\section*{Voltage--current curve of the abnormal glow}

\subsection*{Model and statement}

The cathode fall is a steady planar layer of gas at pressure $p$, between the cathode at $x=0$ and an edge at $x=d$. The field points towards the cathode and has magnitude $E(x)$. The fall voltage is $V=\int_0^d E\,dx$ and the mean field is $\bar E=V/d$. The electron and ion current densities $J_e$, $J_i$ and their sum $J$ are magnitudes. Formulas are in SI units; $q$ is the elementary charge and $e$ the base of the natural logarithm.

Premises:
\begin{itemize}
\item[P1.] Electrons move away from the cathode and ionise at a rate $\alpha$ per unit length. This rate is uniform and is given by Townsend's form at the mean field, with constants $A$ and $B$:
\begin{equation}
\alpha=Ap\,\exp(-Bp/\bar E).
\label{eq:alpha}
\end{equation}
\item[P2.] Each ion reaching the cathode releases $\gamma$ electrons on average, with $\gamma$ constant. There is no further source of charge, and no attachment, recombination or sideways loss.
\item[P3.] The space charge consists of one kind of singly charged positive ion. The ions drift at speed $\mu E$, without diffusion, and $\mu p$ is constant.
\item[P4.] At $x=d$ the field vanishes and no ions enter the layer.
\end{itemize}

The \emph{normal} state, subscript $n$, is defined as the state of least $V$ at the given pressure. The \emph{abnormal} branch is the set of states with $J\ge J_n$. Write
\begin{equation}
v=\frac{V}{V_n},\qquad s=\frac{pd}{(pd)_n},\qquad j=\frac{J}{J_n},\qquad L=\ln\Bigl(1+\frac1\gamma\Bigr).
\end{equation}
To be shown: the abnormal branch is
\begin{equation}
v=\frac{s}{1+\ln s},\qquad j=\frac{1}{s\,(1+\ln s)^2},\qquad \frac1e<s\le 1 .
\label{eq:curve}
\end{equation}

\subsection*{Route 1: continuity and Poisson equations}

\paragraph{Currents.} By P1 and P2,
\begin{equation}
\frac{dJ_e}{dx}=\alpha J_e,\qquad J_e+J_i=J=\text{const}.
\end{equation}
At the cathode $J_e(0)=\gamma J_i(0)$, so
\begin{equation}
J_e(x)=\frac{\gamma}{1+\gamma}\,J\,e^{\alpha x}.
\end{equation}
At the edge $J_e(d)=J$ by P4. Hence
\begin{equation}
\alpha d=L .
\label{eq:sustain}
\end{equation}

\paragraph{Voltage.} Insert \eqref{eq:alpha} in \eqref{eq:sustain} and solve for $V$:
\begin{equation}
V=\frac{B\,pd}{u},\qquad u=\ln\frac{A\,pd}{L}.
\label{eq:V}
\end{equation}
Since $\alpha<Ap$, a solution needs $u>0$. The derivative
\begin{equation}
\frac{dV}{d(pd)}=B\,\frac{u-1}{u^2}
\end{equation}
changes from negative to positive at $u=1$. This is the normal state:
\begin{equation}
(pd)_n=\frac{eL}{A},\qquad V_n=B\,(pd)_n .
\label{eq:normal}
\end{equation}
Then $u=1+\ln s$, and \eqref{eq:V} divided by $V_n$ gives $v=s/(1+\ln s)$.

\paragraph{Field.} The field component along $x$ is $-E$. With ion charge density $\rho$, Poisson's equation and P3 read
\begin{equation}
\varepsilon_0\frac{dE}{dx}=-\rho,\qquad J_i=\rho\mu E .
\end{equation}
Put $y=1-x/d$. By \eqref{eq:sustain}, $J_i=J(1-e^{-Ly})$. Eliminate $\rho$:
\begin{equation}
\varepsilon_0\mu E\,\frac{dE}{dy}=Jd\,\bigl(1-e^{-Ly}\bigr).
\label{eq:poisson}
\end{equation}
Integrate from the edge, where $y=0$ and $E=0$:
\begin{equation}
E^2=\frac{2Jd}{\varepsilon_0\mu}\,g(y),\qquad g(y)=y-\frac{1-e^{-Ly}}{L}.
\label{eq:field}
\end{equation}
A second integration gives the voltage:
\begin{equation}
V=d\,\Bigl(\frac{2Jd}{\varepsilon_0\mu}\Bigr)^{1/2}I,\qquad I=\int_0^1\sqrt{g(y)}\,dy .
\label{eq:I}
\end{equation}

\paragraph{Current.} Solve \eqref{eq:I} for $J$:
\begin{equation}
J=K\,\frac{\varepsilon_0\mu V^2}{d^3},\qquad K=\frac{1}{2I^2}.
\label{eq:J}
\end{equation}
$K$ is fixed by $\gamma$, so it is the same in every state. In the normal state
\begin{equation}
J_n=K\,\frac{\varepsilon_0(\mu p)B^2}{(pd)_n}\,p^2 .
\label{eq:Jn}
\end{equation}
The ratio of \eqref{eq:J} to \eqref{eq:Jn} is
\begin{equation}
j=\frac{v^2}{s^3}=\frac{1}{s\,(1+\ln s)^2}.
\label{eq:j}
\end{equation}
For $s>1/e$ this falls monotonically from infinity and passes through $j=1$ at $s=1$. So $j\ge1$ means $1/e<s\le1$, which completes \eqref{eq:curve}.

\subsection*{Route 2: counting of particles and balance of forces}

This route follows single particles, uses the reduced mean field $f=\bar E/(Bp)$ as its parameter, and solves no differential equation. It takes one more premise:
\begin{itemize}
\item[P5.] The ratio $\kappa=E(0)/\bar E$ of cathode field to mean field is the same in every state.
\end{itemize}

\paragraph{Counting.} Let one electron leave the cathode, and treat ionisations as independent events of probability $\alpha\,dx$. An electron of order $k$ descends from the first one through a chain of $k$ ionisations at $0<x_1<\dots<x_k$. The mean number of such electrons born before $x$ is $\alpha^k$ times the volume of the ordered region with $x_k<x$, namely $(\alpha x)^k/k!$. Each birth leaves one ion. The mean number of ions born before $x$ is therefore
\begin{equation}
N(x)=\sum_{k=1}^{\infty}\frac{(\alpha x)^k}{k!}=e^{\alpha x}-1 .
\end{equation}
All ions of the layer return to the cathode and release $\gamma N(d)$ new electrons. A steady current needs one successor per electron:
\begin{equation}
\gamma N(d)=1,\qquad\text{so}\qquad \alpha d=L .
\label{eq:count}
\end{equation}

\paragraph{Voltage per ionisation.} Define $w=\bar E/\alpha$, the voltage crossed by an electron per ionisation that it makes. By \eqref{eq:count} and \eqref{eq:alpha},
\begin{equation}
V=Lw,\qquad w=\frac BA\,f\,e^{1/f},\qquad pd=\frac LA\,e^{1/f}.
\end{equation}
The inequality $e^{t-1}\ge t$, with equality at $t=1$, gives $f e^{1/f}\ge e$ on putting $t=1/f$. The least voltage thus lies at $f=1$. Divide by the values there:
\begin{equation}
v=f\,e^{1/f-1},\qquad s=e^{1/f-1}.
\label{eq:param}
\end{equation}

\paragraph{Impulse per ion.} An ion born at $x$ covers the distance $x=\int\mu E\,dt$ on its way to the cathode. The field gives it the impulse
\begin{equation}
\int qE\,dt=\frac{qx}{\mu},
\end{equation}
whatever the field profile. The mean distance of birth follows by parts, using \eqref{eq:count}:
\begin{equation}
\bar x=\frac{1}{N(d)}\int_0^d x\,dN=d-\gamma\int_0^d N\,dx=d\,\Bigl(1+\gamma-\frac1L\Bigr).
\end{equation}

\paragraph{Force.} Each ion arriving at the cathode accounts for a charge $q(1+\gamma)$ in the circuit, so the ion flux there is $J/[q(1+\gamma)]$. In a steady state, flux times mean impulse is the electric force on the layer per unit area. The same force is the difference of the Maxwell stress $\varepsilon_0E^2/2$ between the two faces, and the stress at the edge is zero by P4:
\begin{equation}
\frac{J\,\bar x}{(1+\gamma)\mu}=\frac{\varepsilon_0}{2}\,E(0)^2 .
\end{equation}
With P5,
\begin{equation}
J=K'\,\frac{\varepsilon_0\mu\bar E^2}{d},\qquad K'=\frac{(1+\gamma)\,\kappa^2}{2\,(1+\gamma-1/L)}.
\label{eq:Kprime}
\end{equation}
$K'$ cancels in the ratio to the normal state:
\begin{equation}
j=\frac{f^2}{s}=f^2e^{1-1/f}.
\label{eq:jf}
\end{equation}

\paragraph{Elimination.} Both factors in $f^2e^{1-1/f}$ rise with $f$, so $j\ge1$ means $f\ge1$. By \eqref{eq:param} this is $1/e<s\le1$, and $f=1/(1+\ln s)$. Substitution in $v=fs$ and $j=f^2/s$ gives \eqref{eq:curve} again.

\subsection*{Shape of the curve}

Equation \eqref{eq:curve} contains none of $A$, $B$, $\gamma$, $\mu$ and $p$: within the model the curve is universal. In terms of $u=1+\ln s$, with $0<u\le1$,
\begin{equation}
s=e^{u-1},\qquad v=\frac{e^{u-1}}{u},\qquad j=\frac{e^{1-u}}{u^2}.
\label{eq:u}
\end{equation}
The logarithmic slope is
\begin{equation}
\frac{d\ln v}{d\ln j}=\frac{1-u}{2+u}.
\end{equation}
It is zero in the normal state and rises towards $1/2$ as $u\to0$. For $j>1$ the voltage therefore rises with current while the layer thins.

The last relation of \eqref{eq:u} can be written $(u/2)\,e^{u/2}=\tfrac12\sqrt{e/j}$. With the principal branch $W$ of the Lambert function, defined by $W(z)e^{W(z)}=z$,
\begin{equation}
u=2\,W\Bigl(\tfrac12\sqrt{e/j}\Bigr).
\label{eq:W}
\end{equation}
As $j\to\infty$, $u\to0$. Since $v=s^{3/2}j^{1/2}=e^{-3/2}j^{1/2}e^{3u/2}$,
\begin{equation}
s\to\frac1e,\qquad \frac{v}{e^{-3/2}j^{1/2}}\to1 .
\label{eq:limit}
\end{equation}
The limiting thickness $L/(Ap)$ is the one at which \eqref{eq:sustain} holds with $\alpha$ at its upper bound $Ap$. The difference between $v$ and the square-root law tends to a constant:
\begin{equation}
v-e^{-3/2}j^{1/2}=\frac{e^{u}-e^{-u/2}}{e\,u}\to\frac{3}{2e}.
\end{equation}

Inserting \eqref{eq:W} in \eqref{eq:u} gives $v$ and $s$ as functions of $j$ alone, plotted here on a logarithmic current axis and valid for any $A$, $B$, $\gamma$, $\mu$ and $p$. The voltage leaves the normal state at $j=1$ with zero slope and stays above the square-root law, by a gap that narrows towards $3/(2e)=0.55$. Over the same range the thickness falls from $s=1$ towards its limit $1/e$.

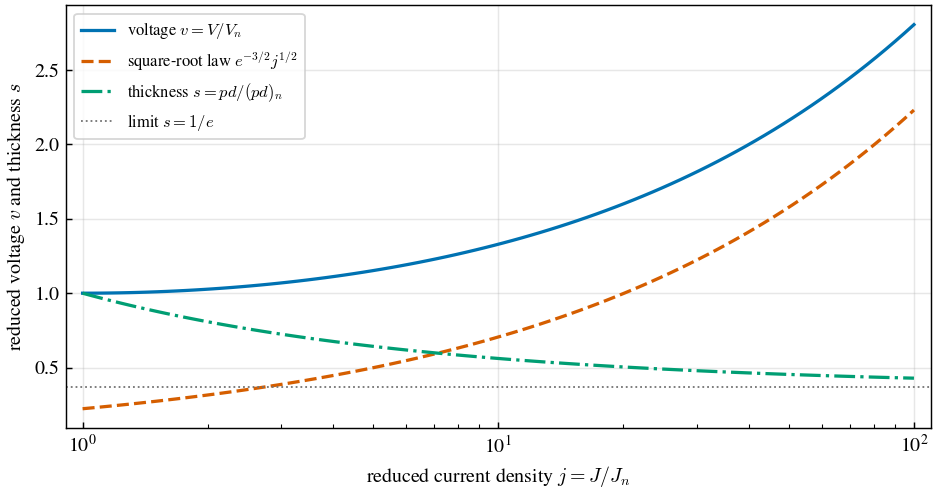

\subsection*{A model discharge}

Take a model of an oxygen glow on an oxidised aluminium cathode at $p=0.5$ Torr, obeying P1--P4. The assumed parameters are $A=10\ \mathrm{cm^{-1}\,Torr^{-1}}$, $B=300\ \mathrm{V\,cm^{-1}\,Torr^{-1}}$, $\gamma=0.1$ and $\mu p=1000\ \mathrm{cm^2\,Torr\,V^{-1}\,s^{-1}}$. The numbers below belong to this model, not to the real gas or cathode.

Here $L=2.40$, and quadrature gives $I=0.436$ and $K=2.63$. Equations \eqref{eq:normal} and \eqref{eq:Jn} give $(pd)_n=0.652$ Torr\,cm, $V_n=196$ V and $J_n=0.0803\ \mathrm{A\,m^{-2}}$. Equations \eqref{eq:W} and \eqref{eq:u} give the abnormal states:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$j$ & $s$ & $v$ & $e^{-3/2}j^{1/2}$ & $J$ ($\mathrm{A\,m^{-2}}$) & $V$ (V) & $d$ (cm)\\
\hline
3 & 0.725 & 1.07 & 0.386 & 0.241 & 209 & 0.945\\
10 & 0.561 & 1.33 & 0.706 & 0.803 & 260 & 0.731\\
30 & 0.479 & 1.82 & 1.22 & 2.41 & 355 & 0.624\\
100 & 0.429 & 2.81 & 2.23 & 8.03 & 549 & 0.559\\
\hline
\end{tabular}
\end{center}

The limiting thickness is 0.480 cm. At $j=100$ the voltage exceeds the square-root law by the factor $e^{3u/2}=1.26$.

\subsection*{What each route assumes}

\paragraph{Both routes.} The relation $v(s)$ rests on P1, P2 and the absence of entering ions in P4; the law of ion motion does not enter it. The relation $j(s)$ needs in addition P3 and the vanishing field at the edge. Both routes evaluate $\alpha$ at $\bar E$, and both move the ions in the local field $E(x)$.

\paragraph{Route 1.} It treats the currents as continuous and imposes continuity, drift and Poisson's equation at every point. It assumes no field profile: it derives the profile \eqref{eq:field}, and with it the scale $J_n$.

The exponent $1/2$ in \eqref{eq:limit} comes from the linear drift law. Replace the drift speed by one proportional to $E^m$, with $m>0$, at fixed $p$. Then $E^m\,dE/dy$ stands on the left of \eqref{eq:poisson}, and $E^{m+1}\propto Jd\,g(y)$. Hence $j=v^{m+1}/s^{m+2}$ with $v(s)$ unchanged, and $v$ grows as $j^{1/(m+1)}$ at large $j$.

\paragraph{Route 2.} It treats ionisations as independent events and imposes two balances on the layer as a whole, one of particle number and one of force. The linear drift law makes the impulse per ion independent of the profile. The profile enters through $\kappa$, which P5 takes as constant and leaves undetermined. Route 2 thus yields the reduced curve, $V_n$ and $(pd)_n$, but gives $J_n$ up to the factor $\kappa^2$.

\paragraph{Agreement.} Equations \eqref{eq:field} and \eqref{eq:I} of route 1 give
\begin{equation}
\kappa=\frac{\sqrt{g(1)}}{I},\qquad g(1)=\frac{1+\gamma-1/L}{1+\gamma}.
\end{equation}
This $\kappa$ is fixed by $\gamma$, so P5 follows from P1--P4. Inserted in \eqref{eq:Kprime} it gives $K'=1/(2I^2)=K$, and the two routes agree in scale as well as in shape. For the model discharge $\kappa=1.81$. Closing route 2 instead with a linear field profile, $\kappa=2$, multiplies $J_n$ by 1.23 and leaves \eqref{eq:curve} unchanged.